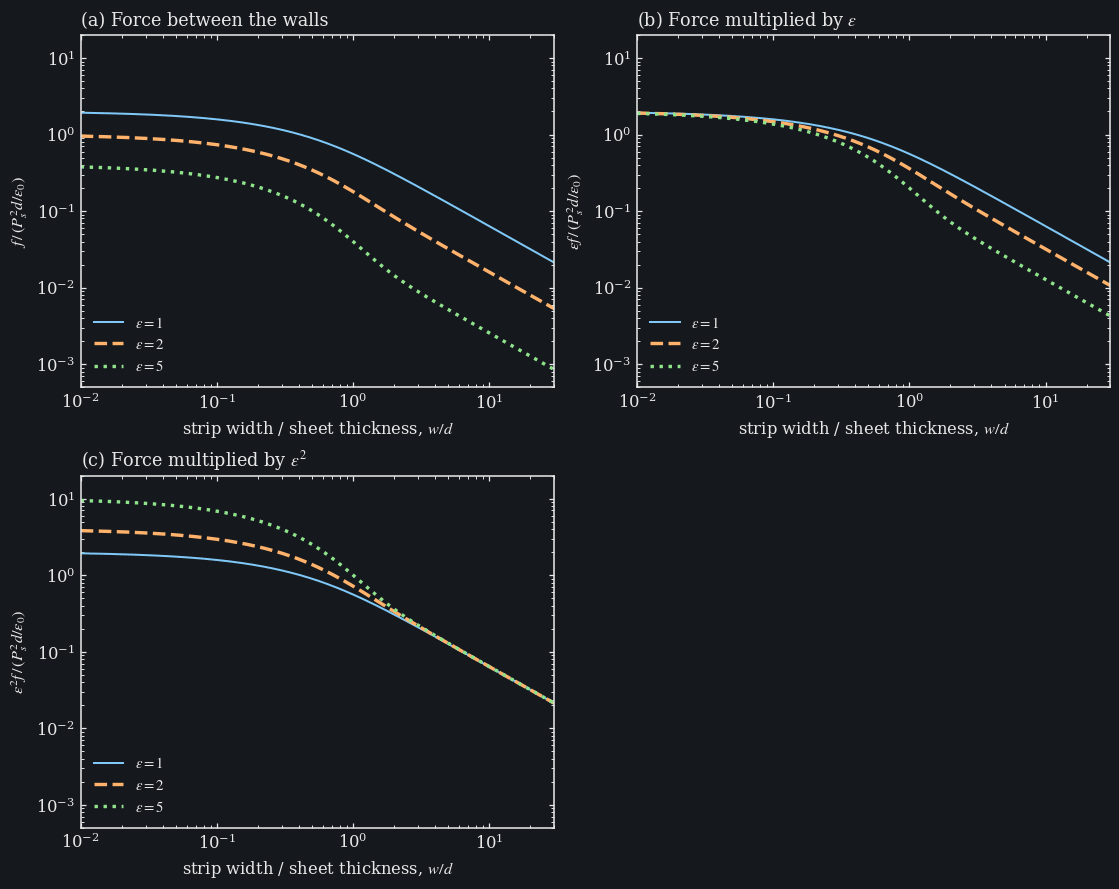

The curves give the calculated repulsion $f$, per unit wall length, between two sharp 180° walls bounding a reversed strip in an isolated polar sheet. $P_s$ is the polarization at zero field and $\epsilon$ the relative background permittivity.

Suppose a treatment cuts the repulsion between distant walls to a quarter in a sheet with $\epsilon=5$. Either $P_s$ has halved, or $\epsilon$ has doubled. Which?

**Prediction for $\epsilon=10$, with $P_s$ unchanged.** In panel (b) the curves merge at the left, so there $f\propto1/\epsilon$: a sliver is reversed in the depolarizing field, which is screened once. In panel (c) they merge at the right, so there $f\propto1/\epsilon^2$: distant regions interact through their total dipole moments, each reduced by $\epsilon$.

A new curve in panel (a) should therefore start at about half the height of the green dotted one and fall to a quarter of it. It should leave through the bottom of the frame, at $5\times10^{-4}$, where the green curve passes $2\times10^{-3}$. Find that width on the axis.

**Prediction for halved $P_s$, with $\epsilon=5$.** Keep the original $P_s$ in the axis unit. Since $f\propto P_s^2$, the green curve slides down by a factor of 4 at every width, without changing shape. At the right it coincides with the $\epsilon=10$ curve; at the left it lies a factor of 2 below it.

**The test.** Compare the force before and after treatment at two fixed widths:

- $w/d=10$ is the control: both explanations give a ratio of 1/4.
- $w/d=0.1$ decides: nearly 1/2 means doubled $\epsilon$; 1/4 means halved $P_s$.

Panel (c) also shows which strips are useless for the decision: those wider than the point where its curves join. A calculation can reach the narrow side directly. An experiment needs walls much thinner than the strip, hence a sheet many wall widths thick.